# Bloch–Grüneisen resistivity of electrolyte-gated graphene: sound velocity and deformation potential from three readings

## Statement

**Model.** Graphene of electron density $n$ has the dispersion $\varepsilon_k=\hbar v_F k$, two spins and two valleys, so $k_F=\sqrt{\pi n}$. Electrons scatter within a valley from one longitudinal acoustic mode $\omega_q=v_s q$ through an unscreened deformation potential $D$. The sheet has mass $\mu$ per area. The phonons are in equilibrium at temperature $T$, and $k_BT$ and $2\hbar v_sk_F$ are small against $E_F=\hbar v_Fk_F$. Static disorder adds a resistivity $\rho_0$ independent of $T$. Resistivities are sheet resistivities, and $e>0$ is the elementary charge.

**Crossover law.** The largest phonon wave number that connects two states on the Fermi circle is $2k_F$. It sets

$$T_{BG}=\frac{2\hbar v_s\sqrt{\pi n}}{k_B}.$$

For a rigidly shifted electron distribution,

$$\rho(T)=\rho_0+K\,F(T_{BG}/T),\qquad K=\frac{8D^2k_F}{e^2\mu v_sv_F^2},$$

$$F(z)=z\int_0^1\frac{x^4\sqrt{1-x^2}}{4\sinh^2(zx/2)}\,dx .$$

The phonon part $\Delta\rho=KF$ has the limits

$$\Delta\rho\to\frac{2\pi^{5/2}}{15}\,\frac{D^2(k_BT)^4}{e^2\mu\hbar^4v_s^5v_F^2\,n^{3/2}}\quad(T\ll T_{BG}),$$

$$\Delta\rho\to\frac{\pi D^2k_BT}{4e^2\hbar\mu v_s^2v_F^2}\quad(T\gg T_{BG}).$$

The two limiting laws cross at $T_\times=15^{1/3}\,T_{BG}/(4\pi)$.

**Inversion.** Let $\rho_1$ be read at a temperature $T_1$ so low that its phonon part can be dropped, and let $\Delta_i=\rho_i-\rho_1$ at $T_2<T_3$. Then $T_{BG}$ is the unique solution of

$$\frac{\Delta_3}{\Delta_2}=\frac{F(T_{BG}/T_3)}{F(T_{BG}/T_2)},$$

which exists if the left side lies between $T_3/T_2$ and $(T_3/T_2)^4$. With $K=\Delta_3/F(T_{BG}/T_3)$,

$$v_s=\frac{k_BT_{BG}}{2\hbar k_F},\qquad D=\left(\frac{e^2\mu v_sv_F^2K}{8k_F}\right)^{1/2}.$$

## Problem

An electrolyte gate holds the density at $n=$ 10¹⁴ cm⁻², with a relative standard uncertainty of 2 %. The readings below are made for this exercise and rounded to two decimals. Their errors are independent, each with standard uncertainty $u=$ 0.05 Ω.

| Reading | $T$ (K) | $\rho$ (Ω) |
|---|---|---|
| 1 | 10 | 63.21 |
| 2 | 100 | 68.40 |
| 3 | 300 | 98.83 |
| 4 | 200 | 83.59 |

The model takes an assumed $v_F=$ 10⁶ m/s and an assumed $\mu=$ 7.5 × 10⁻⁷ kg/m². Find $\rho_0$, $v_s$ and $D$ from readings 1 to 3, with their uncertainties, and test the model on reading 4.

## Answer

The increments are $\Delta_2=$ 5.19 Ω and $\Delta_3=$ 35.6 Ω, with ratio 6.86. The ratio equation gives $T_{BG}=$ 545 K, and then $K=$ 376 Ω. The inferred parameters are

- $\rho_0=$ 63.21 ± 0.05 Ω,
- $v_s=$ 20.11 ± 0.29 km/s,
- $D=$ 20.00 ± 0.30 eV.

The value of $D$ belongs to the model with the assumed $v_F$ and $\mu$, and it scales as $v_F\mu^{1/2}$. The value of $v_s$ doesn't depend on either.

The limiting laws cross at $T_\times=$ 107 K. For reading 4 the model predicts 83.56 Ω. Reading minus prediction is 0.032 Ω, smaller in magnitude than its standard uncertainty of 0.071 Ω.

The plot below shows the phonon part $\Delta\rho=KF(T_{BG}/T)$ with $K=$ 376 Ω and $T_{BG}=$ 545 K, its two limiting laws, and readings 2 to 4 less $\rho_1$. The full result stays below both laws and passes gradually from the $T^4$ law to the linear one. Readings 2 and 3 fix the curve, and reading 4, which lies between them, tests it.

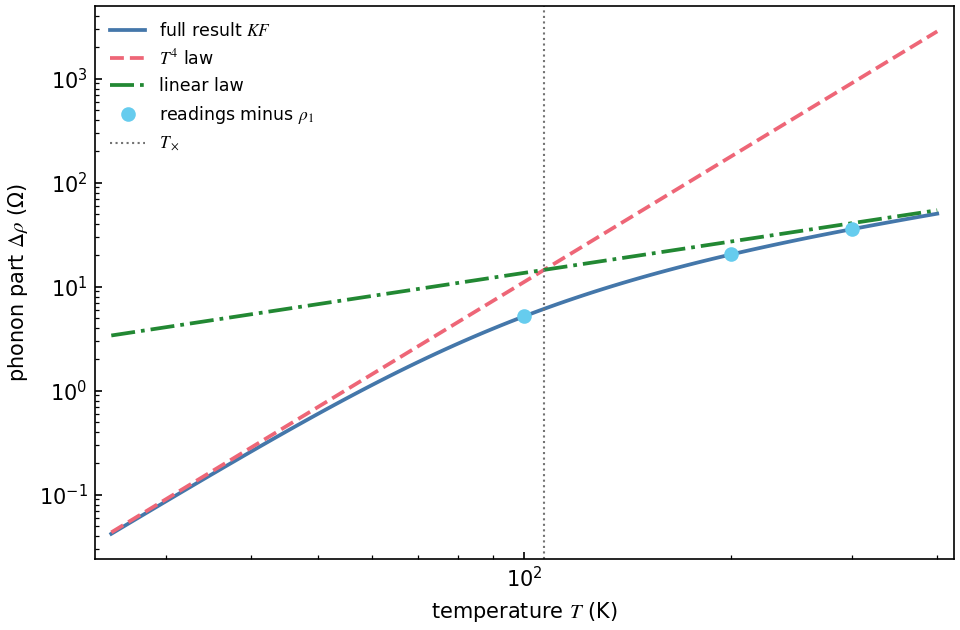

## Proof of the crossover law

**Momentum balance.** Shift the Fermi function rigidly, $f_k=f^0(\varepsilon_k-\hbar\mathbf k\cdot\mathbf u)$. To first order in $\mathbf u$, integration by parts over $\mathbf k$ gives a particle current $n\mathbf u$. In a steady state the field supplies the momentum that scattering removes. If $\Gamma u$ is the friction force per area, then $neE=\Gamma u$, and

$$\rho=\frac{E}{neu}=\frac{\Gamma}{n^2e^2}.$$

Friction from disorder and friction from phonons add in $\Gamma$, hence in $\rho$.

**Net emission.** Let $N$ be the Bose function of $\hbar\omega_q$ and $\beta=1/(k_BT)$. Emission minus absorption between $\mathbf k+\mathbf q$ and $\mathbf k$ carries the factor

$$(N+1)f_{k+q}(1-f_k)-Nf_k(1-f_{k+q})=Nf_k(1-f_{k+q})\left(e^{\beta\hbar\mathbf q\cdot\mathbf u}-1\right),$$

where $\varepsilon_{k+q}-\varepsilon_k=\hbar\omega_q$ was used. To first order it is $\beta\hbar\,\mathbf q\cdot\mathbf u\,Nf^0_k(1-f^0_{k+q})$. The energy integral is

$$\int f^0(\varepsilon)\,[1-f^0(\varepsilon+\hbar\omega_q)]\,d\varepsilon=\hbar\omega_q(N+1).$$

**Matrix element and angles.** Put $x=q/2k_F=\sin(\theta/2)$, with $\theta$ the scattering angle. The overlap of the two Dirac spinors contributes $(1+\cos\theta)/2=1-x^2$, so for area $A$

$$A|M_q|^2=\frac{D^2\hbar q}{2\mu v_s}(1-x^2).$$

Since $\hbar\omega_q\ll E_F$ and $v_s\ll v_F$, both states lie on the Fermi circle in the angular condition. Its two solutions give

$$\int_0^{2\pi}\delta(\varepsilon_{k+q}-E_F)\,d\varphi=\frac{2}{\hbar v_Fq\sqrt{1-x^2}}.$$

**Assembly.** The average of $(\mathbf q\cdot\hat{\mathbf u})^2$ over directions is $q^2/2$. With the fourfold degeneracy,

$$\Gamma=\int_0^{2k_F}\frac{q\,dq}{2\pi}\;\frac{\beta\hbar^2q^2}{2}\;\frac{2\pi}{\hbar}\;A|M_q|^2\;\hbar v_sq\,N(N+1)\;\frac{4k_F}{4\pi^2\hbar v_F}\;\frac{2}{\hbar v_Fq\sqrt{1-x^2}} .$$

Division by $n^2e^2=k_F^4e^2/\pi^2$ and the substitution $q=2k_Fx$ give

$$\Delta\rho=\frac{16\beta\hbar D^2k_F^2}{e^2\mu v_F^2}\int_0^1x^4\sqrt{1-x^2}\,N(N+1)\,dx .$$

Now $\beta\hbar\omega_q=zx$ with $z=T_{BG}/T$, so $N(N+1)=1/[4\sinh^2(zx/2)]$ and $\beta=z/(2\hbar v_sk_F)$. This is $KF(z)$.

**Limits.** For $z\to0$, $4\sinh^2(zx/2)\to z^2x^2$, and $F\to\pi/(16z)$ because $\int_0^1x^2\sqrt{1-x^2}\,dx=\pi/16$. For $z\to\infty$, put $y=zx$. The square root tends to 1 and

$$F\to\frac1{z^4}\int_0^\infty\frac{y^4\,dy}{4\sinh^2(y/2)}=\frac{4\pi^4}{15z^4}.$$

Inserting $K$, $T_{BG}$ and $k_F=\sqrt{\pi n}$ yields the two laws. The factor $k_F$ in $K$ and the factor $k_F^{-4}$ from $T_{BG}^{-4}$ combine to $n^{-3/2}$. Equating the limits of $F$ gives $z^3=64\pi^3/15$, which is $T_\times$.

The ratio of the full $F$ to each limiting form shows how the laws join:

| $T/T_{BG}$ | $F$ over $T^4$ form | $F$ over linear form |
|---|---|---|
| 1/20 | 0.963 | 0.0159 |
| 1/5 | 0.409 | 0.433 |
| 1 | 0.00725 | 0.960 |

## Proof of the inversion

Define the local exponent $s(z)=-d\ln F/d\ln z$, which equals $d\ln\Delta\rho/d\ln T$. Its limits are 1 for $z\to0$ and 4 for $z\to\infty$. Write

$$F(z)=\int_{-\infty}^{0}x^4\sqrt{1-x^2}\;h(zx)\,d\ln x,\qquad h(y)=\frac{y}{4\sinh^2(y/2)} .$$

The weight $x^4\sqrt{1-x^2}$ is log-concave in $\ln x$. So is $h$ in $\ln y$, since $d\ln h/d\ln y=1-y\coth(y/2)$ decreases. A convolution of log-concave functions is log-concave (Prékopa's theorem), so $s$ never decreases with $z$. It isn't constant on any interval: $F$ is analytic for $z>0$ and would then be a single power, against its two limits. Therefore

$$\frac{d}{d\ln T_{BG}}\ln\frac{F(T_{BG}/T_3)}{F(T_{BG}/T_2)}=s_2-s_3>0,\qquad s_i=s(T_{BG}/T_i).$$

The ratio rises strictly from $T_3/T_2$ to $(T_3/T_2)^4$, which proves existence and uniqueness.

**Premises checked with the result.** Since $\sqrt{1-x^2}\le1$, $F(z)<4\pi^4/(15z^4)$ for every $z>0$. The phonon part dropped from reading 1 is thus below its $T^4$ form, which has the value 0.0011 Ω at $T_1$, less than a tenth of $u$. The Fermi energy of the model is 1.17 eV, while $k_BT_{BG}$ is 46.9 meV and $k_BT_3$ is 25.9 meV. Both are less than a tenth of $E_F$.

## How errors carry through

Differentiating $\ln\Delta_i=\ln K+\ln F(T_{BG}/T_i)$ for $i=2,3$ gives $\delta\ln\Delta_i=\delta\ln K-s_i\,\delta\ln T_{BG}$. Hence

$$\delta\ln T_{BG}=\frac{\delta\ln\Delta_3-\delta\ln\Delta_2}{s_2-s_3},\qquad
\delta\ln K=\frac{s_2\,\delta\ln\Delta_3-s_3\,\delta\ln\Delta_2}{s_2-s_3}.$$

The exponents follow by differentiation under the integral:

$$s(z)=\frac{z^2}{F(z)}\int_0^1\frac{x^5\sqrt{1-x^2}\,\coth(zx/2)}{4\sinh^2(zx/2)}\,dx-1 .$$

Here $s_2=$ 2.52 and $s_3=$ 1.26. The denominator $s_2-s_3$ tends to zero when $T_{BG}/T_2$ and $T_{BG}/T_3$ both tend to zero or both tend to infinity. A given relative error of $\Delta_3/\Delta_2$ then causes a relative error of $T_{BG}$ that grows without bound.

**Sound velocity.** From $v_s\propto T_{BG}n^{-1/2}$ and $\delta\Delta_i=\delta\rho_i-\delta\rho_1$, with $u_n$ the relative uncertainty of $n$,

$$\left(\frac{u_{v}}{v_s}\right)^2=\frac{u^2}{(s_2-s_3)^2}\left[\frac1{\Delta_2^2}+\frac1{\Delta_3^2}+\left(\frac1{\Delta_2}-\frac1{\Delta_3}\right)^2\right]+\frac{u_n^2}{4}.$$

The resistivity readings contribute 1.0 % and the density 1.0 %, added in quadrature.

**Deformation potential.** Eliminating $v_s$ gives $D^2\propto KT_{BG}/n$ at fixed $v_F$ and $\mu$. With

$$a_2=\frac{s_3+1}{2(s_2-s_3)\Delta_2},\qquad a_3=\frac{s_2+1}{2(s_2-s_3)\Delta_3},$$

$$\delta\ln D=a_3\,\delta\rho_3-a_2\,\delta\rho_2-(a_3-a_2)\,\delta\rho_1-\tfrac12\delta\ln n,$$

$$\left(\frac{u_D}{D}\right)^2=u^2\left[a_2^2+a_3^2+(a_3-a_2)^2\right]+\frac{u_n^2}{4}.$$

The readings contribute 1.1 % here. The errors of $v_s$ and $D$ are correlated, since both contain $\delta\rho_1$, $\delta\rho_2$, $\delta\rho_3$ and $\delta\ln n$.

**Prediction.** The predicted value is $\rho_1+\Delta_4$ with $\Delta_4=KF(T_{BG}/T_4)$. Its error is $b_1\delta\rho_1+b_2\delta\rho_2+b_3\delta\rho_3$, where

$$b_2=\frac{\Delta_4}{\Delta_2}\,\frac{s_4-s_3}{s_2-s_3},\qquad b_3=\frac{\Delta_4}{\Delta_3}\,\frac{s_2-s_4}{s_2-s_3},\qquad b_1=1-b_2-b_3 .$$

Reading 4 adds its own error, so the difference has standard uncertainty $u\,(1+b_1^2+b_2^2+b_3^2)^{1/2}$. The density drops out, because the prediction uses $K$ and $T_{BG}$ directly.